# What fraction of two pressed In bumps really touches, and how far apart are their mean planes?

I press two soft In bumps together, face to face, at room temperature. Each has a flat square top with an edge of 20 µm, and the force per bump pair is 0.2 mN. The tops are rough, with rms heights of 120 nm and 160 nm. For the hardness I use an assumed value of 10 MPa.

I would like to know what fraction $f$ of the square is in contact under load, and what gap $d$ is left between the mean planes. Why should $f$ follow from pressure and hardness alone, when the surfaces are rough? And where does the roughness come in?

---

## Answer

The force balance fixes the touching area, and the height statistics then fix the gap at which that area is reached:

$$
f=\frac{P}{H}=\frac12\,\operatorname{erfc}\!\left(\frac{d}{\sqrt2\,\sigma}\right),\qquad \sigma=\sqrt{\sigma_1^2+\sigma_2^2}.
$$

Here $P$ is the force divided by the nominal area $A$ of the bump top, and $H$ is the hardness. The derivation below also shows why the second equality calls for a small $f$.

### Premises and conventions

1. Let $z_1$ be the height of the lower surface, measured upward from its mean plane, and $z_2$ the height of the upper surface, measured downward from its own mean plane. Both are taken before contact. They are independent Gaussian variables with zero mean and rms values $\sigma_1$ and $\sigma_2$.
2. The top contains so many asperities that area fractions equal probabilities.
3. The mean planes are carried along by the metal beneath the rough layer. They stay flat and parallel, at a distance $d$.
4. Every touching spot yields fully and carries the same mean normal pressure $H$. The spots are far enough apart not to alter each other's $H$, which is also taken as independent of time.
5. Normal force passes through touching spots alone. Adhesion and trapped gas carry none.
6. The surfaces touch where their undeformed profiles would overlap. Metal squeezed out of the overlaps is ignored at first and put back in step 4.

### Step 1: the force balance gives the area

A spot of projected area $A_i$ carries the force $HA_i$. The spots together carry the applied force $PA$, so

$$
PA=\sum_i HA_i=H\sum_i A_i=HfA
\quad\Longrightarrow\quad f=\frac PH .
$$

No property of the roughness entered. A rougher pair has to settle at a different gap, but it needs the same total area to carry the force.

### Step 2: two rough surfaces act as one

At a given point the undeformed profiles are separated by $d-z_1-z_2$. They overlap where the combined height $s=z_1+z_2$ is at least $d$. Since $z_1$ and $z_2$ are independent, the density of $s$ is the convolution

$$
p(s)=\frac{1}{2\pi\sigma_1\sigma_2}\int_{-\infty}^{\infty}
\exp\!\left[-\frac{x^2}{2\sigma_1^2}-\frac{(s-x)^2}{2\sigma_2^2}\right]dx .
$$

Completing the square with $\sigma^2=\sigma_1^2+\sigma_2^2$ gives

$$
\frac{x^2}{\sigma_1^2}+\frac{(s-x)^2}{\sigma_2^2}
=\frac{s^2}{\sigma^2}+\frac{\sigma^2}{\sigma_1^2\sigma_2^2}\left(x-\frac{\sigma_1^2 s}{\sigma^2}\right)^2 .
$$

The remaining Gaussian integral over $x$ equals $\sqrt{2\pi}\,\sigma_1\sigma_2/\sigma$. Hence

$$
p(s)=\frac{1}{\sqrt{2\pi}\,\sigma}\,e^{-s^2/(2\sigma^2)} .
$$

The pair therefore behaves like one rough surface of rms height $\sigma$ facing a flat plane.

### Step 3: the area gives the gap

The touching fraction is the probability that $s\ge d$. With $r=s/(\sqrt2\,\sigma)$,

$$
f=\int_d^\infty p(s)\,ds=\frac{1}{\sqrt\pi}\int_{d/(\sqrt2\sigma)}^\infty e^{-r^2}dr
=\frac12\operatorname{erfc}\!\left(\frac{d}{\sqrt2\,\sigma}\right),
$$

by the definition $\operatorname{erfc}(y)=(2/\sqrt\pi)\int_y^\infty e^{-r^2}dr$.

Because $df/dd=-p(d)<0$, the fraction falls steadily as the gap grows. It is $1/2$ at $d=0$ and tends to zero for large $d$. Each pressure with $0<P<H/2$ thus belongs to one positive gap,

$$
d=\sigma t,\qquad \frac12\operatorname{erfc}\!\left(\frac{t}{\sqrt2}\right)=\frac PH .
$$

At fixed $P/H$ the number $t$ is fixed, so the gap is proportional to the combined roughness. This is where the roughness comes in.

### Step 4: where the squeezed metal goes

Plastic flow conserves volume, so the metal pressed out of the overlaps must reappear. Suppose that it spreads evenly over the open part of the surfaces and raises their combined height there by $u$. Call the new gap $d_u$.

Contact now occurs where $s+u\ge d_u$. The force balance still demands the same $f$, and hence the same $t$, so $d_u-u=\sigma t$. In the touching part the combined height has become $d_u$, and in the open part it is $s+u$. Conservation of volume keeps its mean at zero:

$$
f\,d_u+\int_{-\infty}^{\sigma t}(s+u)\,p(s)\,ds=0 .
$$

Write $\varphi(t)=e^{-t^2/2}/\sqrt{2\pi}$. Then $\int_{-\infty}^{\sigma t}s\,p(s)\,ds=-\sigma\varphi(t)$, and the condition becomes

$$
f(\sigma t+u)-\sigma\varphi(t)+u(1-f)=0
\quad\Longrightarrow\quad
u=\sigma\left[\varphi(t)-t f\right].
$$

The returned metal widens the gap from $\sigma t$ to $\sigma t+u$.

To bound $u$, consider $G(t)=f(t)-t\varphi(t)/(1+t^2)$, where $f(t)=\frac12\operatorname{erfc}(t/\sqrt2)$. Using $f'=-\varphi$ and $\varphi'=-t\varphi$,

$$
G'(t)=-\frac{2\varphi(t)}{(1+t^2)^2}<0 .
$$

Since $G\to0$ as $t\to\infty$, $G$ is positive at every finite $t$. For $t>0$ this means $\varphi<f(1+t^2)/t$, and therefore

$$
\frac{u}{\sigma t}<\frac{f}{t^2}.
$$

As $f\to0$, $t$ grows without limit and the relative correction vanishes. In this sense the simple relation $d=\sigma t$ holds while $f$ is small. The area law $f=P/H$ is untouched by the correction.

### Step 5: what more force does

The area grows in proportion to $P$. For the gap $d=\sigma t$, differentiating $f(t)=P/H$ gives

$$
\frac{dd}{d\ln P}=-\sigma\,\frac{f(t)}{\varphi(t)} .
$$

For $t>0$ the factor $x/t$ exceeds 1 throughout $x>t$, so

$$
f(t)=\int_t^\infty\varphi(x)\,dx<\int_t^\infty\frac xt\,\varphi(x)\,dx=\frac{\varphi(t)}{t}.
$$

The slope is thus smaller in magnitude than $\sigma/t$. If doubling the force takes $t$ to a smaller but still positive value $t_2$, the gap closes by less than $\sigma\ln2/t_2$.

### Numbers for your In bumps

These results belong to a model bump with your assumed hardness. The nominal pressure and combined roughness are

$$
P=\frac{\text{force}}{\text{edge}^2}=0.500\ \text{MPa},\qquad
\sigma=200\ \text{nm}.
$$

The touching fraction follows at once:

$$
f=\frac PH=0.0500.
$$

That is 20 µm² of real contact on a top of 400 µm². Solving the erfc equation gives $t=1.64$, so

$$
d=\sigma t=329\ \text{nm}.
$$

Returning the squeezed metal adds $u=4.18$ nm, which is 1.3 % of this gap.

With twice the force, the fraction doubles to 0.100, while $\sigma t$ falls to 256 nm. The gap closes by 72.7 nm, below the bound $\sigma\ln2/t_2=108$ nm from step 5.

The force per bump pair is varied on a logarithmic axis, and the gap is plotted with and without the returned metal, for a fixed edge of 20 µm, a hardness of 10 MPa and a combined roughness of 200 nm. Both gaps shrink as the force grows. The two curves nearly coincide at small forces and separate toward large ones, where $f$ is no longer small.

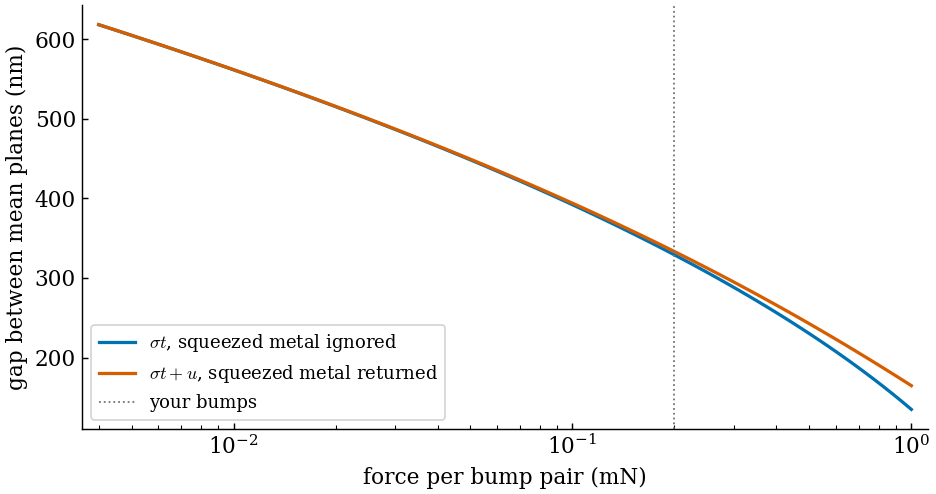

